# Supply voltage for minimum energy in subthreshold logic

## Premises and conventions

A block of $N$ identical static CMOS gates runs from one supply $V>0$. Voltages are magnitudes, and n- and p-channel devices have matched parameters. $T$ is the absolute temperature, $k_B$ the Boltzmann constant and $q>0$ the elementary charge.

1. **Current law.** For gate–source voltages from 0 to the threshold voltage $V_T$, the drain current is
$$I(V_{GS})=I_0\,e^{(V_{GS}-V_T)/s},\qquad s=\frac{n k_B T}{q}.$$
The slope factor $n$, the prefactor $I_0$ and $V_T$ do not depend on $V$, and the current does not depend on drain voltage.
2. **Subthreshold operation.** $V\le V_T$, so the law covers both the on state, $V_{GS}=V$, and the off state, $V_{GS}=0$.
3. **Delay.** Each gate drives a constant capacitance $C_g$. Its conducting device turns on fully when the input crosses $V/2$ and then moves the output with the on-current alone. The stage delay $t_d$ ends when the output crosses $V/2$.
4. **Cycle.** One operation takes $t_c=L\,t_d$, where $L$ is the number of stages on the longest path. There is no idle time.
5. **Activity.** Per operation, a gate output is charged from 0 to $V$ on average $a$ times. Every such transition is completed.
6. **Leakage.** Each gate draws the off-current from the supply during the whole cycle.

Energy means energy drawn from the supply per operation.

## Step 1: the energy function

**Switching.** Charging one output moves the charge $C_gV$ out of a supply at voltage $V$, which costs $C_gV^2$. Discharging it to ground draws nothing from the supply. Hence
$$E_{\rm sw}=aNC_gV^2=CV^2,\qquad C=aNC_g .$$

**Delay.** The on- and off-currents are
$$I_{\rm on}=I_0e^{(V-V_T)/s},\qquad I_{\rm off}=I_0e^{-V_T/s}.$$
The output moves by $V/2$ at constant current, so
$$t_d=\frac{C_gV}{2I_{\rm on}} .$$

**Leakage.** The power $NI_{\rm off}V$ is constant over the cycle. Its time integral is
$$E_{\rm leak}=NI_{\rm off}V\,L\,t_d=\frac{NLC_g}{2}\,V^2\,\frac{I_{\rm off}}{I_{\rm on}} .$$
Since $I_{\rm off}/I_{\rm on}=e^{-V/s}$,
$$E_{\rm leak}=KV^2e^{-V/s},\qquad K=\frac{NLC_g}{2}.$$

**Sum.**
$$E(V)=V^2\left[C+K e^{-V/s}\right],\qquad \frac KC=\frac{L}{2a}.$$

Both $I_0$ and $V_T$ have cancelled: a higher threshold lowers the leakage current and lengthens the cycle by the same factor.

## Step 2: the stationary points

Put $u=V/s$ and $\rho=K/C$. Then
$$\frac{E}{Cs^2}=\varepsilon(u)=u^2\left(1+\rho e^{-u}\right).$$
The product rule gives
$$\varepsilon'(u)=2u\left(1+\rho e^{-u}\right)-\rho u^2e^{-u}
=u\left[2-\rho(u-2)e^{-u}\right].$$
For $u>0$ the derivative vanishes if and only if
$$(u-2)e^{-u}=\frac{2}{\rho}. \tag{1}$$

**Number of solutions.** Let $g(u)=(u-2)e^{-u}$. Then $g'(u)=(3-u)e^{-u}$, so $g$ rises up to $u=3$ and falls beyond it. Further, $g(2)=0$, $g(3)=e^{-3}$ and $g\to0^+$ as $u\to\infty$; for $u<2$, $g$ is negative. Three cases follow:

- $\rho<2e^3$: the right side of (1) exceeds the maximum of $g$. There is no stationary point, and $E$ rises with $V$ throughout.
- $\rho=2e^3$: one stationary point, $u=3$. Since $\varepsilon'>0$ on both sides of it, it is no minimum.
- $\rho>2e^3$: two stationary points, one with $2<u<3$ and one with $u>3$.

## Step 3: which one is the minimum

Write $\varepsilon'(u)=u\left[2-\rho g(u)\right]$ and differentiate. At a stationary point the bracket is zero, which leaves
$$\varepsilon''(u)=-\rho u\,g'(u)=\rho u(u-3)e^{-u}.$$
Equation (1) gives $\rho e^{-u}=2/(u-2)$, so
$$\varepsilon''(u)=\frac{2u(u-3)}{u-2}.$$
This is negative for $2<u<3$ and positive for $u>3$. The lower stationary point is a local maximum, the upper one a local minimum.

The minimum is local because the formula also gives $E\to0$ as $V\to0$. From the local maximum upward, however, $E$ first falls to the minimum and then rises. Over that range of supplies the minimum is therefore the lowest energy.

## Step 4: solution with the Lambert function

Set $w=2-u$ in (1):
$$-w\,e^{w-2}=\frac2\rho
\quad\Longrightarrow\quad
w\,e^{w}=-\frac{2e^2}{\rho}=-\frac{2e^2C}{K}.$$

The function $we^w$ has derivative $(1+w)e^w$ and its lowest value, $-1/e$, at $w=-1$. It has two real inverses:

- $W_{-1}$, with values $w\le-1$, defined on $[-1/e,0)$;
- $W_0$, with values $w\ge-1$, defined on $[-1/e,\infty)$.

The minimum has $u>3$, hence $w<-1$, which selects $W_{-1}$. Therefore

$$\boxed{V_{\min}=s\left[2-W_{-1}\!\left(-\frac{2e^2C}{K}\right)\right],\qquad K>2e^3C}$$

The condition on $K$ states that the argument lies strictly between $-1/e$ and 0. The branch $W_0$ gives the local maximum.

By premise 2 the result applies when $V_{\min}\le V_T$. Under that condition $V_{\min}$ does not depend on $V_T$.

## Step 5: consequences

Let $u_m=V_{\min}/s$.

**Energy at the minimum.** Inserting $\rho e^{-u_m}=2/(u_m-2)$ into $E$ gives
$$E_{\min}=CV_{\min}^2\,\frac{u_m}{u_m-2},\qquad
\frac{E_{\rm leak}}{E_{\min}}=\frac{2}{u_m}.$$
Since $u_m>3$, leakage takes less than two thirds of the energy at the minimum.

**Sensitivity to the circuit.** The logarithm of (1) is $\ln(u_m-2)-u_m=\ln2-\ln\rho$. Differentiation gives
$$\frac{dV_{\min}}{d\ln(K/C)}=s\,\frac{u_m-2}{u_m-3}>0 .$$
Deeper logic or lower activity raises $K/C=L/(2a)$ and with it the best supply.

**Temperature.** At fixed $n$ and $K/C$, $u_m$ is fixed, so $V_{\min}\propto T$.

**Threshold.** The cycle time is
$$t_c=\frac{LC_gV}{2I_0}\,e^{(V_T-V)/s}.$$
At fixed $V$, a lower $V_T$ shortens the cycle and leaves the energy per operation unchanged, as long as $V\le V_T$.

**Hand calculation.** Equation (1) can be rearranged as
$$u=h(u)=\ln\frac\rho2+\ln(u-2).$$
For $\rho>2e^3$ and $u\ge3$, $h(u)\ge\ln(\rho/2)>3$. Thus $h$ maps the interval $[\ln(\rho/2),\infty)$ into itself. There its slope $1/(u-2)$ is at most $1/[\ln(\rho/2)-2]<1$. By the contraction theorem, iteration from $u^{(0)}=\ln(\rho/2)$ converges to $u_m$.

## Numerical illustration: a logic block at 400 K

Given: $T$ = 400 K and $K/C$ = 3000. Assumed for the model block: slope factor $n$ = 1.3, threshold $V_T$ = 0.5 V at this temperature, and activity $a$ = 0.01. The ratio $K/C=L/(2a)$ then corresponds to a depth of $L$ = 60 stages.

**Existence.** The bound $2e^3$ is 40.2, and the given $K/C$ exceeds it.

**Voltage scale.** $s=nk_BT/q$ = 44.8 mV.

**Lambert function.** The argument $-2e^2C/K$ is −0.00493, and $W_{-1}$ of it is −7.301. Hence $u_m$ = 9.301.

**Check by iteration.** Successive values of $u$ are:

| Step | $u$ |
|---|---|
| 0 | 7.313 |
| 1 | 8.983 |
| 2 | 9.257 |
| 3 | 9.295 |
| 4 | 9.300 |
| 5 | 9.301 |

**Supply.**
$$V_{\min}=s\,u_m$$
gives 0.417 V. This is below the assumed threshold, so premise 2 is met.

**Drain voltage.** Suppose the drain dependence is described by the factor $1-e^{-qV_{DS}/k_BT}$. At the end of the delay interval $V_{DS}=V_{\min}/2$, and the factor is 0.9976; premise 1 sets it to 1.

**Energy.** The table gives $E/C$ in V², which is the same number as picojoules per picofarad of $C$.

| Supply (V) | $E/C$ (V²) | Leakage share (%) |
|---|---|---|
| 0.3 | 0.424 | 78.8 |
| 0.417 | 0.221 | 21.5 |
| 0.5 | 0.261 | 4.10 |

The middle row has the lowest energy. Below it the long cycle adds leakage energy; above it the switching energy grows.

Step 1 splits the energy into a switching and a leakage part; both are plotted with their sum, divided by $C$, against the supply at $T$ = 400 K, $K/C$ = 3000 and $n$ = 1.3. As the supply rises, the leakage part falls and the switching part grows, and their sum is lowest at the marked $V_{\min}$ = 0.417 V.

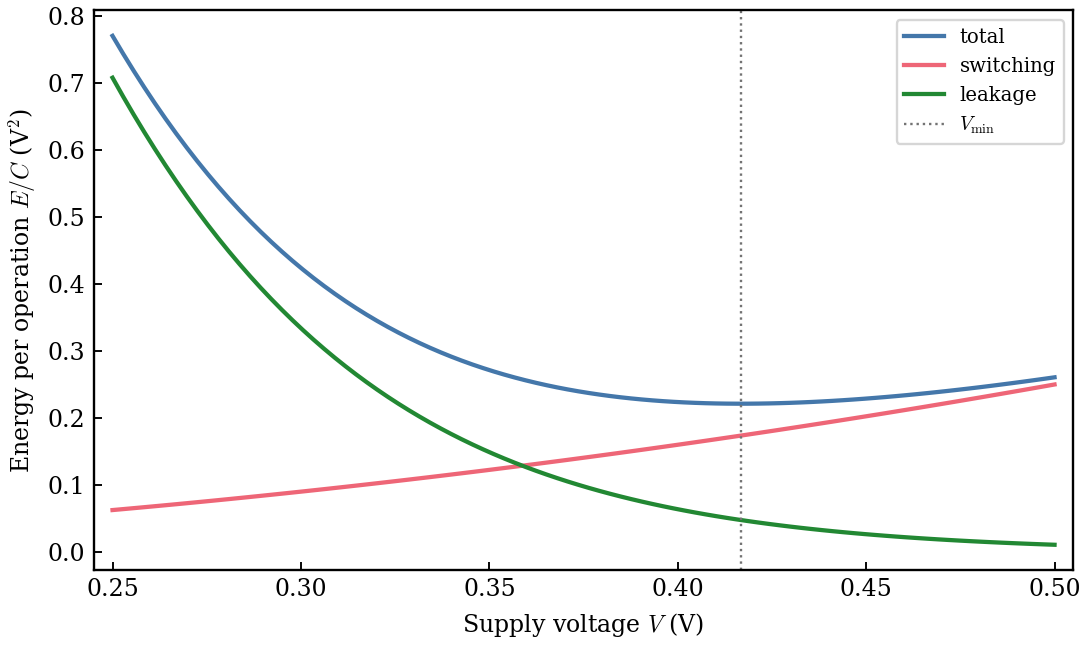

**Changing the threshold.** Lower the assumed $V_T$ to 0.45 V and keep the supply at $V_{\min}$. Operation is still subthreshold, and the energy per operation and the best supply stay the same. The cycle becomes shorter by the factor $e^{\Delta V_T/s}$ = 3.05, where $\Delta V_T$ is the reduction in threshold.